# Brownian torsion oscillator: limits and scaling

## Model

A mirror (moment of inertia $I$, torsion constant $\kappa$, damping rate $\gamma>0$) is in classical equilibrium at temperature $T$:

$$I\ddot\theta+I\gamma\dot\theta+\kappa\theta=N(t),\qquad \langle N(t)N(t')\rangle=2I\gamma k_BT\,\delta(t-t').$$

Spectra are one-sided, per hertz, with $\omega=2\pi f$:

$$C_\theta(t)=\langle\theta(t)\theta(0)\rangle=\int_0^\infty S_\theta\cos\omega t\,df.$$

Multiplying $S_N=4I\gamma k_BT$ by the squared modulus of the response gives, with $\omega_0^2=\kappa/I$,

$$S_\theta=\frac{4k_BT\gamma/I}{(\omega_0^2-\omega^2)^2+\gamma^2\omega^2}.$$

The reciprocal denominator integrates over $\omega>0$ to $\pi/(2\gamma\omega_0^2)$, so $\langle\theta^2\rangle=k_BT/\kappa$ for any $\gamma$.

For $t>0$, $N(t)$ is uncorrelated with $\theta(0)$. Hence $C_\theta$ obeys the unforced equation, with $\dot C_\theta(0)=0$. With $\omega_1^2=\omega_0^2-\gamma^2/4$ and $t\ge0$,

$$C_\theta=\frac{k_BT}{\kappa}e^{-\gamma t/2}\left[\cos\omega_1t+\frac{\gamma}{2\omega_1}\sin\omega_1t\right],$$

$$C_{\dot\theta}=-\ddot C_\theta=\frac{k_BT}{I}e^{-\gamma t/2}\left[\cos\omega_1t-\frac{\gamma}{2\omega_1}\sin\omega_1t\right].$$

## Dimensional analysis

Four parameters and two dimensions (energy, time) leave two groups. By linearity, $k_BT/\kappa$ sets the amplitude; $\zeta=\gamma/2\omega_0$ sets the shape. With $x=\omega/\omega_0$,

$$S_\theta=\frac{4k_BT}{\kappa\omega_0}\,s,\qquad s=\frac{2\zeta}{(1-x^2)^2+4\zeta^2x^2}.$$

## Limits

**Frequency.** Expanding at fixed $\zeta$,

$$s=2\zeta\left[1+(2-4\zeta^2)x^2+\dots\right]\quad(x\to0),$$

$$s=2\zeta x^{-4}\left[1+(2-4\zeta^2)x^{-2}+\dots\right]\quad(x\to\infty).$$

Both corrections change sign at $\zeta=1/\sqrt2$, where the peak at $x^2=1-2\zeta^2$ reaches zero frequency.

**Time.** The mean-square displacement $\Delta=2[C_\theta(0)-C_\theta(t)]$ starts ballistically,

$$\Delta=\frac{k_BT}{I}t^2\left[1-\frac{\gamma t}{3}+\dots\right],$$

and saturates at $2k_BT/\kappa$.

**Weak damping, $\zeta\ll1$.** Here $\omega_1=\omega_0(1-\zeta^2/2+\dots)$. Setting $x=1+\zeta y$ at fixed $y$,

$$s=\frac{1}{2\zeta(1+y^2)}\left[1-\zeta y\,\frac{2+y^2}{1+y^2}+\dots\right].$$

The leading term is a Lorentzian of full width $\gamma$ in $\omega$ at half maximum.

**Critical damping, $\zeta=1$.** Letting $\omega_1\to0$ gives $C_\theta=(k_BT/\kappa)(1+\omega_0t)e^{-\omega_0t}$.

**Strong damping.** For $\zeta>1$, $\omega_1$ is imaginary and

$$C_\theta=\frac{k_BT}{\kappa}\,\frac{\lambda_+e^{-\lambda_-t}-\lambda_-e^{-\lambda_+t}}{\lambda_+-\lambda_-},\qquad\lambda_\pm=\omega_0\left(\zeta\pm\sqrt{\zeta^2-1}\right).$$

For $\zeta\gg1$,

$$\lambda_-=\frac{\omega_0^2}{\gamma}\left[1+\frac1{4\zeta^2}+\dots\right],\qquad\lambda_+=\gamma\left[1-\frac1{4\zeta^2}+\dots\right].$$

The denominator of $S_\theta$ factors as $(\omega^2+\lambda_-^2)(\omega^2+\lambda_+^2)$: the spectrum crosses from flat to $\omega^{-2}$ at $\lambda_-$, then to $\omega^{-4}$ at $\lambda_+$. For $1/\lambda_+\ll t\ll1/\lambda_-$ the angle diffuses, $\Delta\simeq2k_BTt/(I\gamma)$.

The longest decay time $t_d$ is $2/\gamma$ for $\zeta\le1$ and $1/\lambda_-$ above. Its minimum, $1/\omega_0$, lies at $\zeta=1$.

## Kappler-type mirror in air

Take a thin square mirror of side $a$ and areal mass $\sigma$, turning about a central in-plane axis: $I=\sigma a^4/12$. Assume a massless, lossless fibre and a collisionless, specularly reflected gas of pressure $p$ and molecular mass $m$.

A face advancing at speed $u$ feels the pressure

$$P(u)=\frac{2mp}{k_BT}\int_{-u}^\infty(v+u)^2\phi(v)\,dv,$$

with $\phi$ the normalized one-dimensional Maxwellian. To first order, $P(u)-P(-u)=8pu\sqrt{m/2\pi k_BT}$. Drag and inertia are both uniform over the plate, so

$$\gamma=\frac{8p}{\sigma}\sqrt{\frac{m}{2\pi k_BT}}.$$

Thus $\zeta=p/p_c$, with $p_c$ the critical-damping pressure, while $S_\theta(0)\propto p$ and $S_\theta(\omega_0)\propto1/p$.

Assume $a$ = 2 mm, $\sigma$ = 0.01 kg/m² and, for the quartz fibre, $\kappa$ = 10⁻¹⁶ N m. At $T$ = 300 K with $m$ = 29 amu, the model gives $\omega_0$ = 0.0866 rad/s and $p_c$ = 0.159 Pa. The peak disappears at 0.113 Pa.

| $p$ (Pa) | $\zeta$ | $t_d$ (s) | $S_\theta(0)$ (rad²/Hz) | $S_\theta(\omega_0)$ (rad²/Hz) |
|---|---|---|---|---|
| 0.001 | 0.00628 | 1840 | 2.40 × 10⁻⁵ | 0.152 |
| 0.02 | 0.126 | 91.9 | 4.81 × 10⁻⁴ | 0.00761 |
| 0.159 | 1 | 11.5 | 0.00383 | 9.57 × 10⁻⁴ |
| 0.5 | 3.14 | 70.7 | 0.0120 | 3.04 × 10⁻⁴ |

In every row the root-mean-square angle is 0.00644 rad: pressure redistributes a fixed variance over frequency.

Where does the variance go as the pressure rises? The plot shows $S_\theta$ of this mirror at $T$ = 300 K for the last three rows of the table: the resonance near $\omega_0$, present at 0.02 Pa, is gone at $p_c$, while the low-frequency plateau and the $\omega^{-4}$ tail both rise in proportion to $p$. At 0.5 Pa the spectrum bends instead at the two marked rates, $\lambda_-$ = 0.0142 s⁻¹ and $\lambda_+$ = 0.530 s⁻¹, and most of the variance lies well below $\omega_0$.

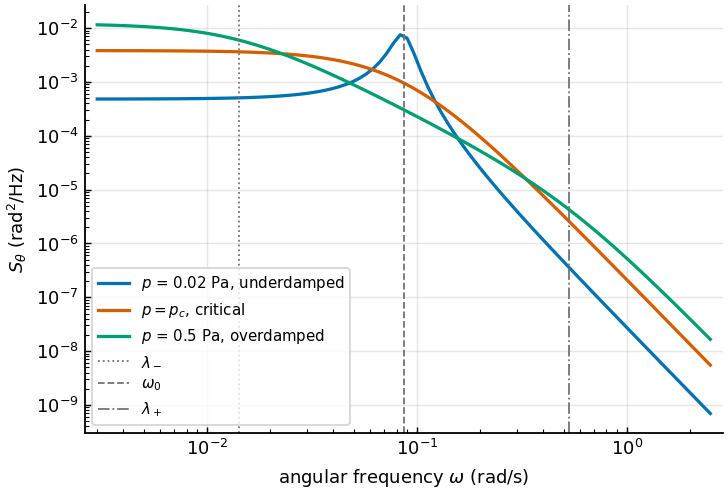

